Three spins one-half: the recoupling matrix and the spectrum of the Heisenberg trimer

1. On what is assumed

Three spins s₁, s₂, s₃ of magnitude 1/2 sit on three distinguishable sites. Spins are measured in units of ħ, and operators of different sites commute. The state space has eight dimensions. It is spanned by the orthonormal products |↑↑↑⟩, |↑↑↓⟩, …, |↓↓↓⟩, with the sites written in the order 1, 2, 3. The Hamiltonian is

H = J₁₂ s₁·s₂ + J₂₃ s₂·s₃ + J₁₃ s₁·s₃.   (1)

Each pair is counted once, and the couplings are real energies of either sign. The energies derived below hold under these premises: isotropic exchange, bilinear in the spins, with no magnetic field and no further degrees of freedom. For a Hamiltonian written with terms −2J′ sᵢ·sₖ they apply after the substitution J = −2J′ for each pair.

The total spin operator is Ŝ = s₁ + s₂ + s₃, with ladder operators Ŝ₊ and Ŝ₋. The eigenvalues of Ŝ² and Ŝᶻ are S(S+1) and M. Matrices are written row by row, as [[first row], [second row]].

2. On the phases

The signs in a recoupling matrix are undefined until the phase of every state is fixed. Two rules, which together form the Condon–Shortley convention, do this. First, the members of a multiplet are connected by the lowering operator with positive coefficients:

ĵ₋|j, m⟩ = √[j(j+1) − m(m−1)] |j, m−1⟩.   (2)

Second, when a first and a second partner are coupled to j, the state with m = j contains with a positive coefficient the product in which the first partner has its largest projection. This will be called the sign rule.

For a pair of sites, the one with the lower number is taken as first partner. The triplet starts from |1, 1⟩ = |↑↑⟩, and (2) gives |1, 0⟩ = (|↑↓⟩ + |↓↑⟩)/√2 and |1, −1⟩ = |↓↓⟩. The singlet is orthogonal to |1, 0⟩, and the sign rule makes it |0, 0⟩ = (|↑↓⟩ − |↓↑⟩)/√2.

3. On the scalar product as an exchange of spins

Let Sᵢₖ be the spin quantum number of the pair i, k. The operator (sᵢ + sₖ)² = 3/2 + 2 sᵢ·sₖ has the eigenvalue Sᵢₖ(Sᵢₖ+1). Hence sᵢ·sₖ equals 1/4 in the triplet and −3/4 in the singlet, and a positive coupling puts the singlet of an isolated pair below its triplet.

Let Pᵢₖ be the operator that exchanges the spin states of the two sites. On the pair states of comment 2 it equals +1 in the triplet and −1 in the singlet. Two operators that agree on a basis are equal, so

sᵢ·sₖ = Pᵢₖ/2 − 1/4.   (3)

With the abbreviation A = J₁₂ + J₂₃ + J₁₃, the Hamiltonian becomes

H = −A/4 + (J₁₂P₁₂ + J₂₃P₂₃ + J₁₃P₁₃)/2.   (4)

An exchange of two sites leaves the sum s₁ + s₂ + s₃ unchanged. Each Pᵢₖ, and therefore H, commutes with all components of Ŝ, whatever the three couplings are.

4. On why there are two doublets

The numbers of product states with M = 3/2, 1/2, −1/2, −3/2 are 1, 3, 3, 1. The state |↑↑↑⟩ heads a quartet, S = 3/2, which takes one state at each M. Two states remain at M = 1/2 and two at M = −1/2, and they form two doublets, S = 1/2. Thus S and M do not suffice to name a state, and a pair spin can supply the missing label.

Name the three products with M = 1/2 after the site of the reversed spin:

u₁ = |↓↑↑⟩,  u₂ = |↑↓↑⟩,  u₃ = |↑↑↓⟩.

Lowering |↑↑↑⟩ by (2) gives the quartet member q = (u₁ + u₂ + u₃)/√3. A state with M = 1/2 belongs to a doublet precisely when Ŝ₊ annihilates it. Since Ŝ₊uᵢ = |↑↑↑⟩ for each i, the condition on c₁u₁ + c₂u₂ + c₃u₃ is

c₁ + c₂ + c₃ = 0.   (5)

These states form a two-dimensional space orthogonal to q, which will be called the doublet plane.

5. On why one value of M is enough

Let O be an operator that commutes with all components of Ŝ. Commuting with Ŝ² and Ŝᶻ, it has no matrix elements between different S or different M. Take two multiplets α and β with the same S, both obeying (2), and put n² = S(S+1) − M(M−1) for M > −S. Then

⟨α, M−1|O|β, M−1⟩ = ⟨α, M|Ŝ₊OŜ₋|β, M⟩/n² = ⟨α, M|O|β, M⟩.

The second equality follows on moving O to the left of Ŝ₊ and using Ŝ₊Ŝ₋ = Ŝ² − (Ŝᶻ)² + Ŝᶻ, whose eigenvalue is n².

With O the identity, this shows that overlaps between two coupling schemes do not depend on M. With O = H, it shows that the energy matrix does not depend on M. The doublet problem can therefore be solved in the doublet plane, and each of its eigenvalues occurs twice in the full spectrum.

6. On the states of the two schemes

In the first scheme, spins 1 and 2 are coupled to S₁₂, and this pair, as first partner, is coupled to spin 3. Call the states in the doublet plane a₀ and a₁, the index being S₁₂. The state a₀ is the singlet of sites 1 and 2 multiplied by |↑⟩ on site 3. The state a₁ is even under P₁₂, so c₁ = c₂, and (5) gives c₃ = −2c₁. The pair has its largest projection in u₃, so the sign rule requires c₃ > 0. After normalisation,

a₀ = (u₂ − u₁)/√2,  a₁ = (2u₃ − u₁ − u₂)/√6.   (6)

In the second scheme, spins 2 and 3 are coupled to S₂₃, and spin 1, as first partner, is coupled to this pair. Call the states b₀ and b₁, the index being S₂₃. The state b₀ is |↑⟩ on site 1 multiplied by the singlet of sites 2 and 3. The state b₁ is even under P₂₃, so c₂ = c₃ and c₁ = −2c₂. The first partner now has its largest projection in |↑⟩|1, 0⟩ = (u₂ + u₃)/√2, so the sign rule requires c₂ > 0. Hence

b₀ = (u₃ − u₂)/√2,  b₁ = (u₂ + u₃ − 2u₁)/√6.   (7)

Each pair of states is an orthonormal basis of the doublet plane.

7. On the four overlaps

The uᵢ are orthonormal, so each overlap is a sum of products of the coefficients in (6) and (7):

⟨a₀|b₀⟩ = −1/(√2·√2) = −1/2,
⟨a₀|b₁⟩ = (2 + 1)/(√2·√6) = √3/2,
⟨a₁|b₀⟩ = (1 + 2)/(√6·√2) = √3/2,
⟨a₁|b₁⟩ = (2 − 1 + 2)/6 = 1/2.

With rows labelled by S₁₂ = 0, 1 and columns by S₂₃ = 0, 1, the recoupling matrix for S = 1/2 is

U = [[−1/2, √3/2], [√3/2, 1/2]].   (8)

Its columns are the components of b₀ and b₁ in the basis a₀, a₁. It is real and symmetric with U² = 1, so the same matrix performs the inverse transformation. Its squared entries are probabilities: in a doublet with sites 1 and 2 in a singlet, sites 2 and 3 are found in a singlet with probability 1/4 and in a triplet with probability 3/4.

For S = 3/2 both pair spins equal 1, and both schemes start from |↑↑↑⟩ with coefficient +1. The recoupling coefficient of the quartet is therefore 1.

8. On the connection with the 6j symbol

In the phases of comment 2, the 6j symbol is related to the overlap of the two schemes by

⟨(j₁ j₂)j₁₂, j₃; j | j₁, (j₂ j₃)j₂₃; j⟩ = (−1)^(j₁+j₂+j₃+j) √[(2j₁₂+1)(2j₂₃+1)] {j₁ j₂ j₁₂; j₃ j j₂₃},   (9)

where the semicolon inside the braces separates the upper row from the lower. For three spins 1/2 and j = 1/2 the exponent is 2 and the phase is +1. The square root is 1, √3 or 3 according as none, one or both of the pair spins equal 1. Dividing the entries of (8) by these factors gives

{½ ½ 0; ½ ½ 0} = −1/2,
{½ ½ 0; ½ ½ 1} = {½ ½ 1; ½ ½ 0} = 1/2,
{½ ½ 1; ½ ½ 1} = 1/6.

For j = 3/2 the exponent is 3 and the phase is −1. The overlap 1 of the quartet then gives {½ ½ 1; ½ 3/2 1} = −1/3.

9. On why the determinant is −1

The matrix (8) has trace 0 and determinant −1, so it is a reflection. This comes from the order of the partners. Suppose that the pair 2, 3 is taken as first partner and spin 1 as second. The sign rule then asks for a positive coefficient of u₁ in the state with S₂₃ = 1, so b₁ is replaced by −b₁, while b₀ is unchanged. The second column of (8) changes sign:

U′ = [[−1/2, −√3/2], [√3/2, −1/2]].

This is a rotation through 2π/3. The angle can be read from (6): the relabelling 1 → 2 → 3 → 1 carries a₀ into b₀ and a₁ into −b₁, and three such relabellings restore the original states. The matrices U and U′ give the same probabilities. The remaining comments use U.

10. On the three exchanges in one basis

In the basis a₀, a₁ the operator P₁₂ is diagonal, with entries −1 and +1. The operator P₂₃ has that same diagonal matrix in the basis b₀, b₁. Multiplying it by U on the left and by the transpose of U on the right carries it to the basis a₀, a₁:

P₁₂ = [[−1, 0], [0, 1]],  P₂₃ = [[1/2, √3/2], [√3/2, −1/2]].   (10)

The third exchange needs no third coupling scheme. Squaring Ŝ and using (3) gives

Ŝ² = 9/4 + 2(s₁·s₂ + s₂·s₃ + s₁·s₃) = 3/4 + P₁₂ + P₂₃ + P₁₃.

In a doublet Ŝ² = 3/4, so the three exchanges add up to zero there, and

P₁₃ = −P₁₂ − P₂₃ = [[1/2, −√3/2], [−√3/2, −1/2]].   (11)

From (10), P₁₂P₂₃ − P₂₃P₁₂ = [[0, −√3], [√3, 0]]. A common eigenvector of the two exchanges would be annihilated by this commutator, whose determinant is 3. Hence no doublet state has sharp values of both S₁₂ and S₂₃.

11. On the energies

The state |↑↑↑⟩ is unchanged by every exchange. Setting each Pᵢₖ equal to 1 in (4) gives −A/4 + A/2, and by comment 5 this value belongs to all four members of the quartet:

E(3/2) = (J₁₂ + J₂₃ + J₁₃)/4.   (12)

For the doublets, insert (10) and (11) into (4). In the basis a₀, a₁,

H = −A/4 + K/2,  K = [[−x, y], [y, x]],   (13)

x = J₁₂ − (J₂₃ + J₁₃)/2,  y = (√3/2)(J₂₃ − J₁₃).

The off-diagonal element vanishes, and S₁₂ is conserved, precisely when J₂₃ = J₁₃. The matrix K has trace zero, and its square is x² + y² times the unit matrix. Its eigenvalues are therefore +Δ and −Δ, with Δ = √(x² + y²).

The expressions for x and y single out the pair 1, 2, but Δ does not. Expanding the squares gives

x² = J₁₂² − J₁₂J₂₃ − J₁₂J₁₃ + (J₂₃² + 2J₂₃J₁₃ + J₁₃²)/4,
y² = 3(J₂₃² − 2J₂₃J₁₃ + J₁₃²)/4.

Put B = J₁₂J₂₃ + J₂₃J₁₃ + J₁₃J₁₂ and C = J₁₂² + J₂₃² + J₁₃². The two lines add up to Δ² = C − B. The squares of the three differences of the couplings add up to 2C − 2B. The doublet energies are thus

E± = −(J₁₂ + J₂₃ + J₁₃)/4 ± Δ/2,   (14)

Δ = √( [(J₁₂ − J₂₃)² + (J₂₃ − J₁₃)² + (J₁₃ − J₁₂)²]/2 ).   (15)

A sum of real squares vanishes precisely when each term does. The two doublets therefore coincide when all three couplings are equal, and in no other case.

12. On a check that needs no phases

Each component of a spin has trace zero, so the trace of (1) over the eight states is zero. The levels (12) and (14) agree with this, since 4·(A/4) + 4·(−A/4) = 0.

In the trace of H², a product of two different bonds contains one spin linearly and contributes nothing. The square of a bond has the trace 2·(3·1/16 + 9/16) = 3/2, where the factor 2 counts the states of the third spin. Hence the trace of H² is 3C/2. The levels give

4(A/4)² + 2(−A/4 + Δ/2)² + 2(−A/4 − Δ/2)² = A²/2 + Δ².

Since A² = C + 2B and Δ² = C − B, this is also 3C/2. The factor in front of the root in (14) is thereby confirmed without the use of U.

13. On the eigenvectors

Define the reflection R(θ) = [[−cos θ, sin θ], [sin θ, cos θ]]. Equations (10) and (11) state that P₁₂ = R(0), P₂₃ = R(2π/3) and P₁₃ = R(−2π/3). For Δ > 0 define an angle φ by x = Δ cos φ and y = Δ sin φ, so that K = ΔR(φ). The addition theorems for sine and cosine show that

ψ₋ = cos(φ/2) a₀ − sin(φ/2) a₁,  ψ₊ = sin(φ/2) a₀ + cos(φ/2) a₁   (16)

are eigenvectors of R(φ) with eigenvalues −1 and +1. They belong to E₋ and E₊ respectively. Adding the same constant to all three couplings leaves x and y unchanged, so it shifts the levels without changing these states.

The expectation value of R(θ) in ψ₋ is −cos θ cos φ − sin θ sin φ = −cos(φ − θ). The projector on the singlet of a pair is (1 − Pᵢₖ)/2. The singlet probabilities of the three pairs in the lower doublet are therefore

w₁₂ = [1 + cos φ]/2,
w₂₃ = [1 + cos(φ − 2π/3)]/2,
w₁₃ = [1 + cos(φ + 2π/3)]/2.   (17)

They add up to 3/2, because the three exchanges add up to zero.

14. On where the spin resides

Spin 1 points down in u₁ and up in u₂ and u₃. In a normalised state with M = 1/2 its mean projection is thus 1/2 − |c₁|², which by (7) is 1/2 in b₀ and −1/6 in b₁. The operator s₁ᶻ commutes with P₂₃ and so has no matrix element between b₀ and b₁. Its mean in ψ₋ is consequently w₂₃/2 − (1 − w₂₃)/6. The same argument applies to each site with the opposite pair:

⟨s₁ᶻ⟩ = 2w₂₃/3 − 1/6,  ⟨s₂ᶻ⟩ = 2w₁₃/3 − 1/6,  ⟨s₃ᶻ⟩ = 2w₁₂/3 − 1/6.   (18)

The three projections add up to 1 − 1/2 = 1/2, which is M.

15. On the order of the levels

From (12) and (14), the quartet lies (A + Δ)/2 above the lower doublet and (A − Δ)/2 above the upper one. The product of these two signed distances is

(A² − Δ²)/4 = 3B/4.   (19)

For B < 0 the distances have opposite signs, and the quartet lies between the doublets. For B > 0 both have the sign of their sum A: the quartet is the highest level if A > 0 and the lowest if A < 0. For B = 0 it coincides with a doublet.

The spectrum depends on the three couplings through the two quantities A and Δ. The squared distance of the point (J₁₂, J₂₃, J₁₃) from the point (A/3, A/3, A/3) is C − A²/3 = 2Δ²/3. All points of a circle of radius √(2/3) Δ in the plane of constant A therefore give the same levels. For Δ > 0, the energies cannot fix three couplings without a further premise.

16. On the open chain

Let site 2 lie in the middle, and let J₁₃ = 0. Then

A = J₁₂ + J₂₃,  B = J₁₂J₂₃,  Δ = √(J₁₂² − J₁₂J₂₃ + J₂₃²),   (20)

with x = J₁₂ − J₂₃/2 and y = (√3/2)J₂₃. By (19), two positive couplings give the order E₋ < E₊ < E(3/2).

The levels now determine the couplings up to a reversal of the chain. The splitting of the doublets is Δ, and A = 2[E(3/2) − E₋] − Δ. Using (19) in (J₁₂ − J₂₃)² = A² − 4B gives

|J₁₂ − J₂₃| = √[(4Δ² − A²)/3],   (21)

so that the sum and the magnitude of the difference are both known.

For equal couplings J₁₂ = J₂₃ = J > 0, the levels are E₋ = −J, E₊ = 0 and E(3/2) = J/2. The angle is φ = π/3, and (16) becomes ψ₋ = (2u₂ − u₁ − u₃)/√6. This state is even under P₁₃, so the two end spins form a triplet although no term of H joins them. The mean projections (18) are 1/3, −1/6 and 1/3.

17. A linear Cu²⁺ trimer in numbers

Take as a model of an impurity cluster in a gate oxide three Cu²⁺ ions in a row. Each ion is assumed to carry a spin 1/2, and the cluster is assumed to obey (1) with J₁₃ = 0. The assumed couplings are J₁₂ = 12 meV and J₂₃ = 8 meV. The following numbers are those of this model.

Comment 16 gives A = 20.00 meV, x = 8.00 meV, y = 6.93 meV and Δ = 10.58 meV. By (12) and (14) the levels are

quartet, four states: E(3/2) = 5.00 meV,
upper doublet, two states: E₊ = 0.29 meV,
lower doublet, two states: E₋ = -10.29 meV.

The upper doublet lies 10.58 meV and the quartet 15.29 meV above the ground doublet. Inserted into (21), these two intervals return |J₁₂ − J₂₃| = 4.00 meV.

The coupling J₂₃ is varied in the figure, which shows the levels (12) and (14) at fixed J₁₂ = 12 meV and J₁₃ = 0, with the assumed value J₂₃ = 8 meV marked. The quartet crosses the upper doublet at J₂₃ = 0: as (19) requires, it lies between the doublets for negative J₂₃ and above both for positive J₂₃. The two doublets never meet, since the three couplings are nowhere all equal.

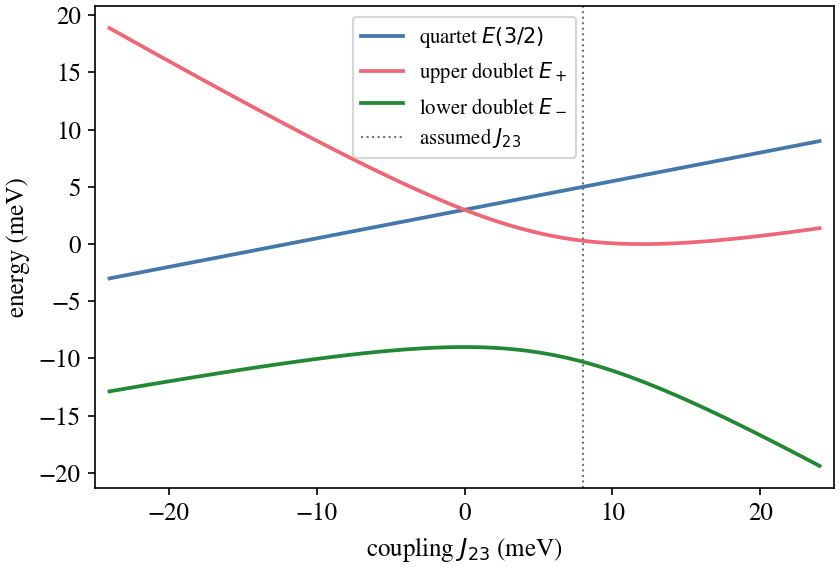

The state a₀, a pure singlet on the stronger bond, has the mean energy −A/4 − x/2 = -9.00 meV. The ground state contains an admixture of a₁, described by φ = 0.714 rad, and lies lower by (Δ − x)/2 = 1.29 meV. Its singlet probabilities (17) are w₁₂ = 0.878, w₂₃ = 0.594 and w₁₃ = 0.028. For M = 1/2, equation (18) gives

⟨s₁ᶻ⟩ = 0.230,  ⟨s₂ᶻ⟩ = -0.148,  ⟨s₃ᶻ⟩ = 0.419.

The middle ion is polarised against the total spin. The largest projection belongs to ion 3, the weakly bound end, because the opposite pair 1, 2 has the largest singlet probability.